## Model and conventions

I treat a model carbonate–bicarbonate buffer in which dissolved carbon dioxide (A) reacts irreversibly,

$$\mathrm{CO_2+CO_3^{2-}+H_2O\to 2\,HCO_3^-}.$$

Reactant B is carbonate counted in equivalents of charge. One mole of carbonate is two equivalents, so $C_B=2C_{\mathrm{carb}}$, where $C_{\mathrm{carb}}$ is the bulk molar concentration. The rate $r=k_2ab$ counts moles of CO₂ per volume and time, with $a$ and $b$ the local concentrations of A and B.

Both species obey Fick's law in a stagnant film, $0<x<\delta$, at steady state. The boundary conditions are

$$a(0)=C_A^*,\qquad a(\delta)=0,\qquad b'(0)=0,\qquad b(\delta)=C_B.$$

The third one says that carbonate does not cross the gas–liquid interface. I write $J=-D_Aa'(0)$ for the absorption flux and define

$$k_L=\frac{D_A}{\delta},\qquad k_1=k_2C_B,\qquad \mathrm{Ha}=\frac{\sqrt{k_1D_A}}{k_L},\qquad E=\frac{J}{k_LC_A^*}.$$

The carbonate concentration is given as 300 mol/m³, hence $C_B=$ 600 equivalents/m³. The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $C_A^*$ | 30 mol/m³ |
| $D_A$ | 2 × 10⁻⁹ m²/s |
| $D_B$ | 10⁻⁹ m²/s |
| $k_L$ | 10⁻⁵ m/s |
| $k_1$ | 5 s⁻¹ |

They give Ha = 10.

## Wrong attempt: the stoichiometric factor is missing

**This attempt is wrong, and so is its answer.** I write the two balances as

$$D_Aa''=k_2ab,\qquad D_Bb''=k_2ab.$$

Subtracting them and integrating twice across the film gives, with $b_i=b(0)$,

$$E=1+\frac{D_B(C_B-b_i)}{D_AC_A^*}.$$

For an instantaneous reaction I set $b_i=0$ and get

$$E_i^{\text{wrong}}=1+\frac{D_BC_B}{D_AC_A^*},$$

which is 11. I put this limit into the van Krevelen–Hoftijzer relation

$$E=\frac{\mathrm{Ha}\,q}{\tanh(\mathrm{Ha}\,q)},\qquad q=\sqrt{\frac{E_i-E}{E_i-1}},$$

and solve for $E$. The wrong answer is $E=$ 6.62, or a flux of 0.00199 mol/(m² s).

## The symptom

I recount the same carbonate in moles. Its concentration number halves and $k_2$ doubles, so $k_1$ and Ha stay as they were. The same formula now gives an instantaneous limit of 6 instead of 11, and the enhancement factor drops to 4.83.

One liquid has thus acquired two absorption fluxes, depending on how I label its carbonate. A change of counting unit cannot change a flux of CO₂, so a balance is broken.

## The faulty line

The faulty line is $D_Bb''=k_2ab$. Its right side counts moles of CO₂, while its left side counts equivalents of carbonate. Each mole of CO₂ consumes one mole of carbonate, which is two equivalents. The line must read

$$D_Bb''=\nu k_2ab,\qquad \nu=2.$$

In the mole count $\nu=1$, so there the omission left the result unchanged.

## Mended derivation

**Balance.** I divide the B equation by $\nu$ and subtract it from the A equation:

$$D_Aa''-\frac{D_B}{\nu}b''=0.$$

The first integral is constant. At $x=0$ it equals $-J$, because $b'(0)=0$:

$$D_Aa'-\frac{D_B}{\nu}b'=-J.$$

Integrating from 0 to $\delta$ gives

$$-D_AC_A^*-\frac{D_B}{\nu}(C_B-b_i)=-J\delta.$$

Division by $-D_AC_A^*$ yields

$$E=1+\frac{D_B(C_B-b_i)}{\nu D_AC_A^*}.$$

**Instantaneous limit.** Here A and B cannot coexist. Since $a(0)=C_A^*>0$, the interface holds no carbonate, $b_i=0$, and

$$\boxed{E_i=1+\frac{D_BC_B}{\nu D_AC_A^*}}$$

The value is 6, the same as in the mole count. Dividing the two expressions for the enhancement gives

$$\frac{b_i}{C_B}=\frac{E_i-E}{E_i-1}=q^2.$$

**Finite rate.** The van Krevelen–Hoftijzer approximation replaces $b$ by $b_i$ in the rate terms of both equations. The balance above survives, because the two rate terms still cancel. The A equation becomes linear:

$$a''=\frac{k_2b_i}{D_A}a=\frac{(\mathrm{Ha}\,q)^2}{\delta^2}a.$$

With the boundary values of $a$, its solution is

$$a=C_A^*\frac{\sinh[\mathrm{Ha}\,q(1-x/\delta)]}{\sinh(\mathrm{Ha}\,q)}.$$

Its slope at the interface gives $E=\mathrm{Ha}\,q/\tanh(\mathrm{Ha}\,q)$. Eliminating $E$ leaves one equation for $q$:

$$E_i-(E_i-1)q^2-\frac{\mathrm{Ha}\,q}{\tanh(\mathrm{Ha}\,q)}=0.$$

For $E_i>1$ and $\mathrm{Ha}>0$ the left side falls steadily from $E_i-1>0$ as $q\to0$ to $1-\mathrm{Ha}/\tanh\mathrm{Ha}<0$ at $q=1$. There is therefore one root in this interval. It is $q=$ 0.483, and the mended answer is $E=$ 4.83, or a flux of 0.00145 mol/(m² s).

**Uniform carbonate.** If $b=C_B$ throughout the film, then $q=1$ and

$$E=\frac{\mathrm{Ha}}{\tanh\mathrm{Ha}}.$$

For surface renewal I keep $b=C_B$ but replace the film by deep liquid elements that start free of CO₂ and have the age distribution $se^{-st}$. Averaging $\partial_ta=D_A\partial_x^2a-k_1a$ over the ages gives, for the mean profile $\bar a$,

$$D_A\bar a''=(k_1+s)\bar a.$$

The decaying solution carries the flux $C_A^*\sqrt{D_A(k_1+s)}$. Without reaction the flux is $C_A^*\sqrt{D_As}$, so $k_L=\sqrt{D_As}$ and

$$E=\sqrt{1+\frac{k_1}{s}}=\sqrt{1+\mathrm{Ha}^2}.$$

At Ha = 10 the two uniform-carbonate formulas give 10.00 for the film and 10.05 for surface renewal. Neither contains $\nu$, so the slip enters through carbonate depletion.

## Size of the error

In this model buffer the slip doubles $E_i-1$ and raises the calculated flux by 37.0 %.

The wrong answer also fails the mended balance. Inserting $E=$ 6.62 there gives $b_i=$ −74.3 equivalents/m³, a negative concentration. Equivalently, the wrong $E$ exceeds the ceiling $E_i=$ 6.

I now vary $k_1$ and hold the other parameters fixed:

| Ha | $E$, mended | $E$, wrong | Error in % |
|---|---|---|---|
| 1 | 1.30 | 1.30 | 0.656 |
| 10 | 4.83 | 6.62 | 37.0 |
| 100 | 5.98 | 10.9 | 81.9 |

The error grows down the table. As $\mathrm{Ha}\to\infty$, the bound $E\le E_i$ keeps $\mathrm{Ha}\,q$ finite, so $q\to0$ and $E\to E_i$. The relative error then tends to $E_i^{\text{wrong}}/E_i-1$, which is 83.3 % here.

The limit $\mathrm{Ha}\to\infty$, in which $q\to0$ and $E\to E_i$, is illustrated by plotting the mended and the wrong $E$ against Ha. Only $k_1$ varies, while $C_B=$ 600 equivalents/m³, $C_A^*=$ 30 mol/m³, $D_A=$ 2 × 10⁻⁹ m²/s, $D_B=$ 10⁻⁹ m²/s and $k_L=$ 10⁻⁵ m/s stay fixed. The two curves nearly coincide at small Ha, then separate and level off at their own instantaneous limits, the wrong one crossing the mended ceiling $E_i$ on its way.

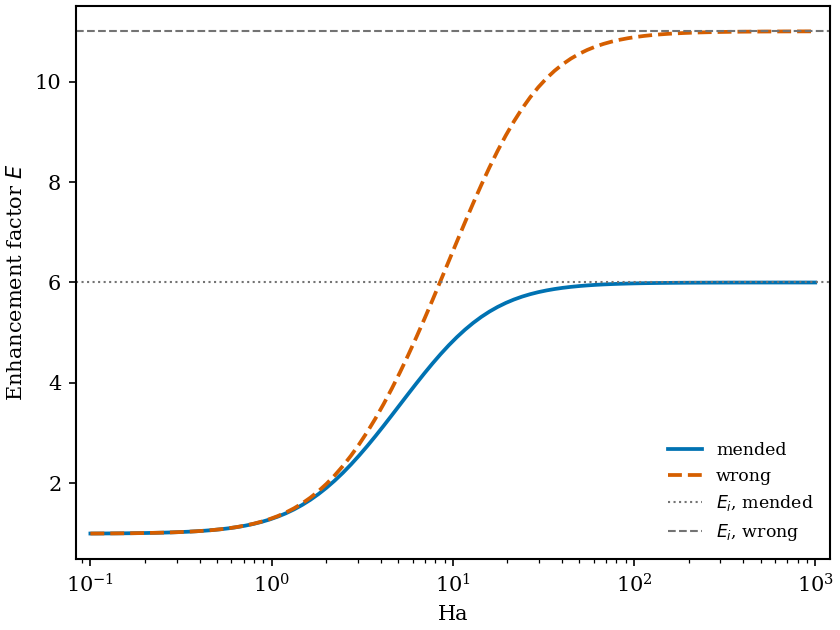

